\section{Travelling front of a driven phase-field interface}

\subsection{Model and statement}

A planar Si/SiO$_2$ front in dry O$_2$ is modelled by a non-conserved phase field $f(x,t)$ on the whole line, with $f=1$ in the oxide and $f=0$ in the silicon. The coordinate $x$ is fixed in the silicon and points from the oxide into the silicon, so that a positive front speed is a thickness of silicon converted per unit time. Subscripts $x$, $t$, $z$, $f$, $\xi$ and $\tau$ denote derivatives, and a prime denotes the derivative of a function of $f$. The free energy per unit area of an interval is
\begin{equation}
\mathcal{F}=\int\Big[\frac{K}{2}f_x^2+g(f)\Big]\,dx ,\qquad
g(f)=Wf^2(1-f)^2-Gf^2(3-2f).
\label{eq:energy}
\end{equation}
The gradient coefficient $K>0$ and the barrier parameter $W>0$ are constants. Since $g(0)=0$ and $g(1)=-G$, the constant $G$ is the free energy released per unit volume of silicon converted. Relaxation with a constant mobility $M>0$, $f_t=-M\,\delta\mathcal{F}/\delta f$, gives
\begin{equation}
f_t=M\big[Kf_{xx}-2Wf(1-f)(1-2f)+6Gf(1-f)\big].
\label{eq:pde}
\end{equation}
The local term factorises as
\begin{equation}
g'(f)=-4Wf(1-f)(f-a),\qquad a=\frac12-\frac{3G}{2W},
\label{eq:factor}
\end{equation}
so the uniform stationary states are $f=0$, $f=1$ and $f=a$. The curvatures of $g$ in the two bulk phases are
\begin{equation}
g''(0)=2W-6G,\qquad g''(1)=2W+6G .
\label{eq:curv}
\end{equation}
Both are positive when $|G|<W/3$, or equivalently $0<a<1$. This is called the bistable range.

The result to be derived is that, for every real $G$, Eq.~\eqref{eq:pde} has the solution
\begin{equation}
f(x,t)=\frac12\Big[1-\tanh\frac{x-vt}{2d}\Big],\qquad
d=\sqrt{\frac{K}{2W}},\qquad v=6MGd ,
\label{eq:front}
\end{equation}
together with its translates in $x$. The width parameter $d$ does not contain $G$, and the speed is linear in $G$. The levels $f=9/10$ and $f=1/10$ lie at $x-vt=-d\ln 9$ and $x-vt=d\ln 9$, a distance $2d\ln 9$ apart.

\subsection{First derivation: the orbit in the phase plane}

\paragraph{Reduction to first order.}
We seek a profile of fixed shape, $f=\phi(z)$ with $z=x-vt$ and an unknown speed $v$. It is required to decrease strictly, with $\phi_z<0$, from $\phi=1$ at $z\to-\infty$ to $\phi=0$ at $z\to+\infty$, and its slope is required to vanish at both ends. Equation~\eqref{eq:pde} becomes
\begin{equation}
K\phi_{zz}+\frac{v}{M}\,\phi_z=g'(\phi).
\label{eq:ode}
\end{equation}
Because $\phi$ is monotonic, its value $f$ can serve as the independent variable. Define $p(f)=-\phi_z$, which is positive for $0<f<1$. The chain rule gives $\phi_{zz}=p\,p_f$, and therefore
\begin{equation}
Kp\,p_f-\frac{v}{M}\,p=f(1-f)\big[2W(1-2f)-6G\big],\qquad p(0)=p(1)=0 .
\label{eq:orbit}
\end{equation}
This is a first-order equation with two boundary conditions, in which $v$ plays the part of an eigenvalue.

\paragraph{Solution.}
Try a polynomial $p$ of degree $n$. It has two zeros, so $n\ge2$, and the left side of Eq.~\eqref{eq:orbit} then has degree $2n-1$. The right side is a cubic, which forces $n=2$. The boundary conditions leave
\begin{equation}
p=k\,f(1-f),\qquad k>0 .
\label{eq:parabola}
\end{equation}
With $p_f=k(1-2f)$, division of Eq.~\eqref{eq:orbit} by $f(1-f)$ yields
\begin{equation}
\big(Kk^2-2W\big)(1-2f)=\frac{vk}{M}-6G .
\label{eq:match}
\end{equation}
The functions $1-2f$ and $1$ are linearly independent, so each side vanishes separately:
\begin{equation}
\frac1k=\sqrt{\frac{K}{2W}}=d,\qquad v=\frac{6MG}{k}=6MGd .
\label{eq:kv}
\end{equation}
The driving force enters the part of Eq.~\eqref{eq:match} that is even under $f\to1-f$, while the width is fixed by the odd part. This separation makes $d$ independent of $G$.

The profile follows from $\phi_z=-\phi(1-\phi)/d$. Separation of variables gives
\begin{equation}
\ln\frac{\phi}{1-\phi}=-\frac{z-z_0}{d}.
\label{eq:logit}
\end{equation}
With the origin chosen so that $z_0=0$,
\begin{equation}
\phi(z)=\frac{1}{1+e^{z/d}}=\frac12\Big[1-\tanh\frac{z}{2d}\Big],
\label{eq:phi}
\end{equation}
which is Eq.~\eqref{eq:front}.

\paragraph{Uniqueness in the bistable range.}
Let $|G|<W/3$, and consider any decreasing front, with $p$ not necessarily a polynomial. Linearising Eq.~\eqref{eq:ode} with $\phi\propto e^{-\lambda z}$ near $\phi=0$ and with $1-\phi\propto e^{\kappa z}$ near $\phi=1$ gives
\begin{equation}
K\lambda^2-\frac{v}{M}\lambda=g''(0),\qquad
K\kappa^2+\frac{v}{M}\kappa=g''(1).
\label{eq:char}
\end{equation}
Both right sides are positive, so each quadratic has one positive and one negative root, and both end points are saddles of the $(\phi,\phi_z)$ plane. By the stable-manifold theorem the orbit meets each saddle along the eigendirection of the positive root. Hence $p/f\to\lambda$ as $f\to0$ and $p/(1-f)\to\kappa$ as $f\to1$, where
\begin{equation}
\begin{aligned}
\lambda&=\frac{1}{2K}\Big[\sqrt{v^2/M^2+4Kg''(0)}+\frac{v}{M}\Big],\\
\kappa&=\frac{1}{2K}\Big[\sqrt{v^2/M^2+4Kg''(1)}-\frac{v}{M}\Big].
\end{aligned}
\label{eq:rates}
\end{equation}
Each square root exceeds $|v|/M$, so $\lambda$ increases strictly with $v$ and $\kappa$ decreases strictly with $v$.

Suppose that two fronts $p_1$ and $p_2$ had speeds $v_1>v_2$. Then $p_1>p_2$ near $f=0$ and $p_1<p_2$ near $f=1$. The difference $p_1-p_2$ would have a first zero inside the interval, and its derivative there could not be positive. At a point where $p_1=p_2>0$, however, Eq.~\eqref{eq:orbit} gives
\begin{equation}
K\,(p_1-p_2)_f=\frac{v_1-v_2}{M}>0 ,
\label{eq:cross}
\end{equation}
which is a contradiction. All decreasing fronts therefore have the same speed. At that speed the saddle at $\phi=0$ has a single incoming branch with $\phi>0$, so their orbits coincide. In the bistable range Eq.~\eqref{eq:front} is thus the unique decreasing front, up to translation.

\paragraph{Energy balance.}
Integrate Eq.~\eqref{eq:orbit} over $0\le f\le1$. The term $Kp\,p_f$ integrates to zero and the right side integrates to $g(1)-g(0)=-G$, so that
\begin{equation}
\frac{v}{M}\int_0^1p\,df=\frac{v}{M}\int_{-\infty}^{\infty}\phi_z^2\,dz=G .
\label{eq:balance}
\end{equation}
Multiplied by $v$, this equates the dissipation $M^{-1}\int f_t^2\,dx$ to the free energy $Gv$ released per unit area and time. Equation~\eqref{eq:parabola} gives $\int_0^1p\,df=1/(6d)$, which returns $v=6MGd$. The same change of variable gives the interface energy, defined as $\mathcal{F}$ of the profile at $G=0$:
\begin{equation}
\sigma=\int_0^1\Big[\frac{K}{2}\,p+\frac{Wf^2(1-f)^2}{p}\Big]df
=\frac{K}{12d}+\frac{Wd}{6}=\frac{Wd}{3}=\frac{K}{6d}.
\label{eq:sigma}
\end{equation}

\subsection{Second derivation: reduction to linear equations}

\paragraph{Substitution.}
This route starts again from Eq.~\eqref{eq:pde} and does not presuppose a profile of fixed shape. Write $f$ as a logarithmic derivative,
\begin{equation}
f=\ell\,\frac{w_x}{w},
\label{eq:sub}
\end{equation}
where $w(x,t)$ is smooth and positive and $\ell\ne0$ is a constant length to be determined. The derivatives of $f$ are
\begin{equation}
f_t=\ell\Big[\frac{w_{xt}}{w}-\frac{w_xw_t}{w^2}\Big],\qquad
f_{xx}=\ell\Big[\frac{w_{xxx}}{w}-\frac{3w_xw_{xx}}{w^2}+\frac{2w_x^3}{w^3}\Big].
\label{eq:derivs}
\end{equation}
By Eq.~\eqref{eq:factor}, $g'(f)=4W[f^3-(1+a)f^2+af]$. Collecting powers of $1/w$, we find
\begin{equation}
f_t-M\big[Kf_{xx}-g'(f)\big]
=\ell\Big[\frac{B_1}{w}-\frac{w_xB_2}{w^2}-\frac{w_x^3B_3}{w^3}\Big],
\label{eq:residual}
\end{equation}
with
\begin{equation}
\begin{aligned}
B_1&=w_{xt}-MKw_{xxx}+4MWa\,w_x ,\\
B_2&=w_t-3MKw_{xx}+4MW(1+a)\,\ell\,w_x ,\\
B_3&=2M\big(K-2W\ell^2\big).
\end{aligned}
\label{eq:brackets}
\end{equation}
A sufficient condition for $f$ to solve Eq.~\eqref{eq:pde} is $B_1=B_2=B_3=0$.

The condition $B_3=0$ is algebraic and gives $\ell^2=K/(2W)$. It balances the gradient term against the $f^3$ term of $g'$. The driving term $6Gf(1-f)$ is quadratic in $f$ and contributes nothing to this balance, so the length is independent of $G$. We write $d=\sqrt{K/(2W)}$ and take $\ell=-d$; the other sign corresponds to the reflection $x\to-x$.

\paragraph{The linear system.}
In the variables $\xi=x/d$ and $\tau=2MWt$, and with $K=2Wd^2$, the conditions $B_2=0$ and $B_1=0$ read
\begin{equation}
w_\tau=3w_{\xi\xi}+2(1+a)\,w_\xi ,\qquad
w_{\xi\tau}=w_{\xi\xi\xi}-2a\,w_\xi .
\label{eq:linear}
\end{equation}
Differentiating the first with respect to $\xi$ and subtracting the second eliminates the time derivative:
\begin{equation}
w_{\xi\xi\xi}+(1+a)\,w_{\xi\xi}+a\,w_\xi=0 .
\label{eq:third}
\end{equation}
Conversely, Eq.~\eqref{eq:third} and the first of Eqs.~\eqref{eq:linear} imply the second. The characteristic polynomial of Eq.~\eqref{eq:third} is $s(s+1)(s+a)$. For $a\ne0,1$ its roots are distinct, and $w$ is a combination of $1$, $e^{-\xi}$ and $e^{-a\xi}$ with coefficients that depend on $\tau$. The first of Eqs.~\eqref{eq:linear} makes the coefficient of $e^{s\xi}$ proportional to $e^{\omega\tau}$, with $\omega=3s^2+2(1+a)s$. For $s=0$, $-1$ and $-a$ this gives $\omega=0$, $1-2a$ and $-a(2-a)$, respectively. Thus
\begin{equation}
w=c_0+c_1E_1+c_2E_2,\qquad
E_1=e^{-\xi+(1-2a)\tau},\qquad
E_2=e^{-a\xi-a(2-a)\tau},
\label{eq:w}
\end{equation}
with constants $c_0$, $c_1$ and $c_2$. By continuity in $a$, this expression also solves Eqs.~\eqref{eq:linear} at $a=0$ and $a=1$.

We take $c_0,c_1>0$ and $c_2\ge0$, which keeps $w$ positive. A common factor in $w$ does not affect $f$, and a shift of the origin of $x$ rescales $c_1$ and $c_2$, so we may set $c_0=c_1=1$. Then $f=-w_\xi/w$ gives a family of solutions of Eq.~\eqref{eq:pde},
\begin{equation}
f=\frac{E_1+a\,c_2E_2}{1+E_1+c_2E_2}.
\label{eq:family}
\end{equation}

\paragraph{The front.}
For $c_2=0$ the solution is $f=1/(1+e^{\eta})$, a function of the single combination $\eta=\xi-(1-2a)\tau$. Since $1-2a=3G/W$,
\begin{equation}
\eta=\frac{x}{d}-\frac{3G}{W}\,2MWt=\frac{x-6MGd\,t}{d}.
\label{eq:eta}
\end{equation}
The identity $1/(1+e^{\eta})=[1-\tanh(\eta/2)]/2$ turns this into Eq.~\eqref{eq:front}, with $v=6MGd$.

\paragraph{Approach to the front.}
For $c_2>0$ and $0<a<1$ the solution still runs from $1$ at $x\to-\infty$ to $0$ at $x\to+\infty$, but its shape changes with time. In the moving frame $E_1=e^{-\eta}$ and $E_2=e^{-a\eta-3a(1-a)\tau}$. Writing $\phi=1/(1+e^{\eta})$ and dividing the numerator and denominator of Eq.~\eqref{eq:family} by $1+E_1$, we obtain
\begin{equation}
f-\phi=(a-\phi)\,\frac{\epsilon}{1+\epsilon},\qquad
\epsilon=c_2\,\phi^{a}(1-\phi)^{1-a}\,e^{-\Gamma t},
\label{eq:dev}
\end{equation}
where
\begin{equation}
\Gamma=6MWa(1-a)=\frac{3MW}{2}\Big(1-\frac{9G^2}{W^2}\Big).
\label{eq:gamma}
\end{equation}
In the bistable range $\Gamma>0$, $|a-\phi|<1$ and $\phi^a(1-\phi)^{1-a}<1$. It follows that $|f-\phi|\le c_2e^{-\Gamma t}$ for all $x$: every member of the family converges uniformly to the front.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes take a planar interface on an unbounded, continuous $x$ axis, with $K$, $W$, $M$ and $G$ constant in space and time. For the oxidation model, constant $G$ means that the oxidant activity at the front is held fixed and that $f$ is coupled to no diffusion or stress field.

Both routes also use the quartic well and the cubic interpolation of Eq.~\eqref{eq:energy}. To see what the interpolation contributes, replace $f^2(3-2f)$ by a smooth function $h(f)$ with $h(0)=0$ and $h(1)=1$, and let $G\ne0$. The undriven profile satisfies $K\phi_{zz}=2W\phi(1-\phi)(1-2\phi)$, so it travels with unchanged shape if and only if
\begin{equation}
\frac{v}{d}\,f(1-f)=MG\,h'(f),\qquad 0<f<1 .
\label{eq:interp}
\end{equation}
Integration over $f$ gives $v=6MGd$, and then $h'=6f(1-f)$. For this well, the cubic is therefore the one interpolation that leaves the undriven profile undeformed.

\paragraph{The phase-plane route.}
The first route assumes from the outset a constant speed and a strictly decreasing profile of fixed shape. The polynomial form of $p$ is a trial that establishes existence for every real $G$. The uniqueness proof dispenses with that trial and uses instead the premise $|G|<W/3$, which makes both end points saddles. Its conclusion concerns steady decreasing fronts and contains no statement about the evolution of other initial data.

\paragraph{The linearising route.}
The second route assumes neither steady motion nor monotonicity. It uses the cubic form of $g'$, which makes the residual in Eq.~\eqref{eq:residual} end at $w^{-3}$, and it imposes that $B_1$, $B_2$ and $B_3$ vanish separately. Because this is a sufficient condition, the route constructs particular solutions and does not establish uniqueness. The front is again obtained for every real $G$. The convergence at rate $\Gamma$ is proved for $|G|<W/3$ and for initial data in the family~\eqref{eq:family}.

\paragraph{The role of bistability.}
To linear order, a uniform deviation from $f=0$ evolves as $\exp[M(6G-2W)t]$, by Eq.~\eqref{eq:curv}. For $G>W/3$, Eq.~\eqref{eq:front} remains a solution, but the silicon state ahead of it is linearly unstable. For $G<-W/3$ the same holds for the oxide state. If the interface energy $\sigma$ and the interface mobility $\mu=v/G=6Md$ are prescribed and $d$ is treated as a numerical parameter, then
\begin{equation}
K=6\sigma d,\qquad W=\frac{3\sigma}{d},\qquad M=\frac{\mu}{6d}.
\label{eq:calib}
\end{equation}
The planar speed $\mu G$ is then the same for every $d$, and the bistability premise becomes $|G|\,d<\sigma$.

\paragraph{The premises for a model oxidation front.}
With energy densities expressed in GPa, take the assumed model parameters $K=2$~GPa\,nm$^2$, $W=10$~GPa and $M=0.01$~(GPa\,s)$^{-1}$. They give $d=0.316$~nm, a distance of 1.39~nm between the levels $9/10$ and $1/10$, and $\sigma=1.05$~J/m$^2$. The bistable range is $|G|<3.33$~GPa. The assumed driving forces $G=1$~GPa and $G=2$~GPa both lie inside it, so the conclusions of both routes apply. The model front has the same profile in the two cases and moves at 0.0190~nm/s and 0.0379~nm/s; members of the family~\eqref{eq:family} approach it with times $1/\Gamma$ of 7.33~s and 10.4~s, respectively. If the interface is widened according to Eq.~\eqref{eq:calib}, the model stays bistable for $d<1.05$~nm at the first driving force and for $d<0.527$~nm at the second.

The plot below shows, in the moving frame, the steady front $\phi$ and the member of the family~\eqref{eq:family} with $c_2=20$ at three times, for these model parameters and $G=1$~GPa, where $1/\Gamma=7.33$~s. The initial profile is broad, with a shoulder near the unstable uniform state $f=a=0.35$. The shoulder disappears as the profile steepens towards $\phi$ from both sides, and every curve crosses the front at $f=a$, as Eq.~\eqref{eq:dev} requires.

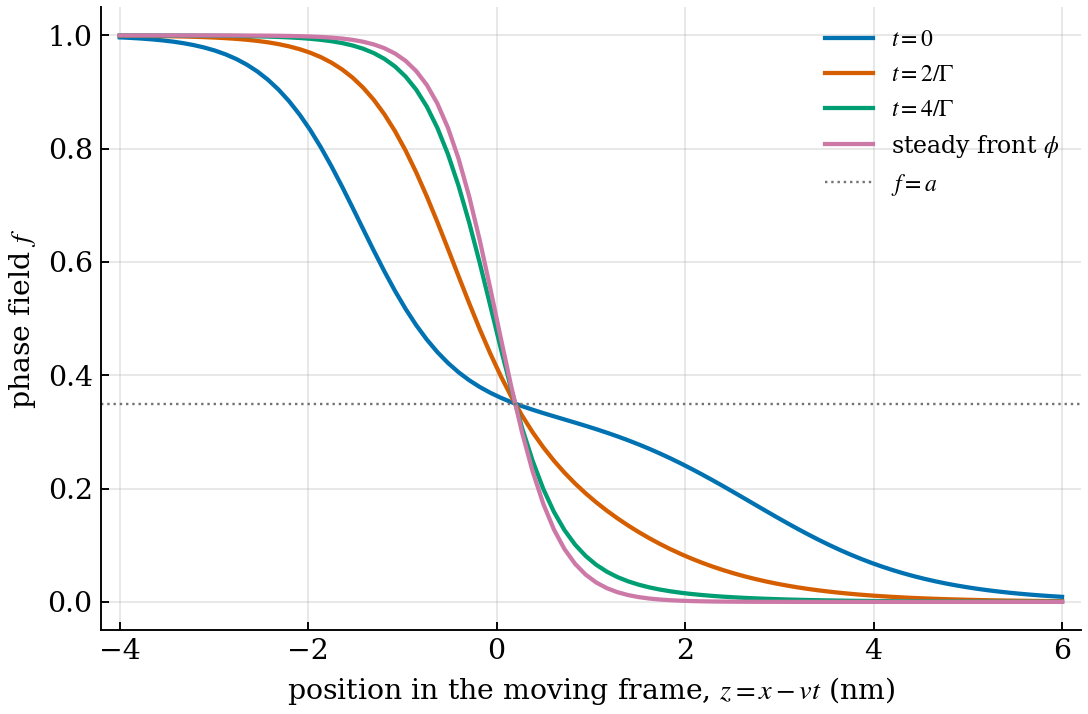

